A percentage correction means little until you know where it applies. This kind of plot puts several corrections on shared logarithmic axes, so that a power law becomes a straight line and its slope gives the exponent. Here the reference is the simplest description of a suspended atomic sheet: flat, linear, with free edges and the same stiffness in every direction. The elastic constants are rough values typical of monolayer MoS₂.

Start with the axes. Each percentage refers to the quantity named in the legend, and signs are dropped, so compare the curves but don't add them. Horizontally, the orange curve uses equal tension in all directions; the others use the Young modulus $E$ times the strain $\varepsilon$ of a one-way pull. Points above one another thus share a tension scale, not a state of the sheet.

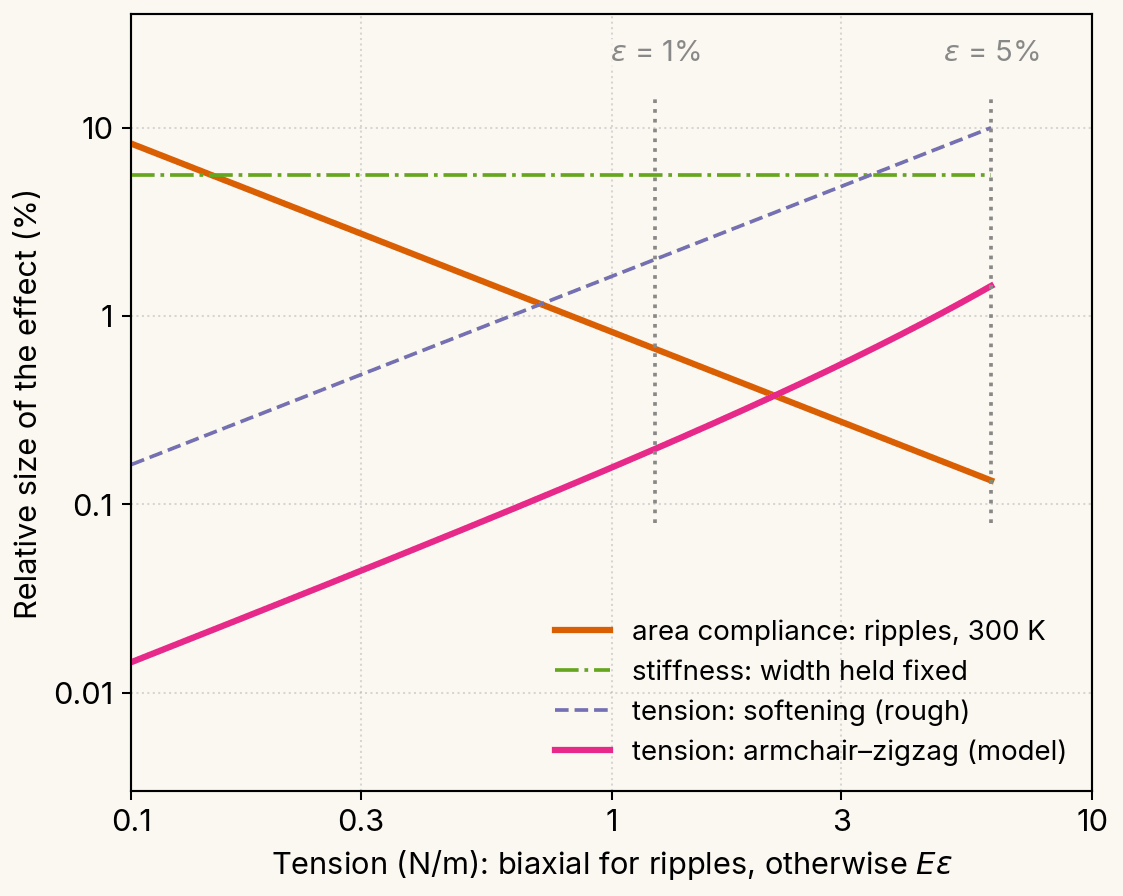

**Read the slopes.** Orange falls one decade per decade: thermal ripples store hidden area, and their extra compliance fades as 1/tension. The dashed line rises at the same rate, because softening is taken as proportional to strain. Green is level: holding the width fixed changes the edge condition, which matters equally at any small strain.

**Find the largest effect.** Follow green from its crossing with orange to its crossing with the dashed line. Between these two points, roughly a factor of twenty apart in tension, the largest correction comes from how the edges are held. To the left ripples take over, to the right softening.

**Set a tolerance.** Suppose you ignore anything below 1%. Read each curve against that gridline, for its own kind of load. With equal tension all round, orange drops below the line near 0.8 N/m, so ripples are negligible well above that. In a one-way pull, the dashed line reaches it near 0.6 N/m, about half a percent strain, so softening is negligible well below that. The ends of the plot show the contrast: ripples fall from about 8% to just over 0.1%, while softening grows from under 0.2% to about 10%.

**Find what you can neglect.** At the marker for 1% strain, magenta, the difference between pulling along a bond (armchair) and 30° away (zigzag), lies a full decade below the dashed line. For most purposes direction can be ignored there. Then follow magenta to the 5% marker. A proportional effect would grow fivefold; this one grows about sevenfold, from 0.2% to 1.4%. The upward bend shows that the leading term in strain no longer suffices.

**Weigh the curves by their origin.** Magenta comes from a planar honeycomb model fitted only to the small-strain constants, so the real layer's value may differ. The softening line rests on an expected loss of roughly ten percent at 5% strain, and the ripple estimate at the far left gives a size, not a second digit. Decade-wide gaps are therefore safer guides than the exact positions of crossings.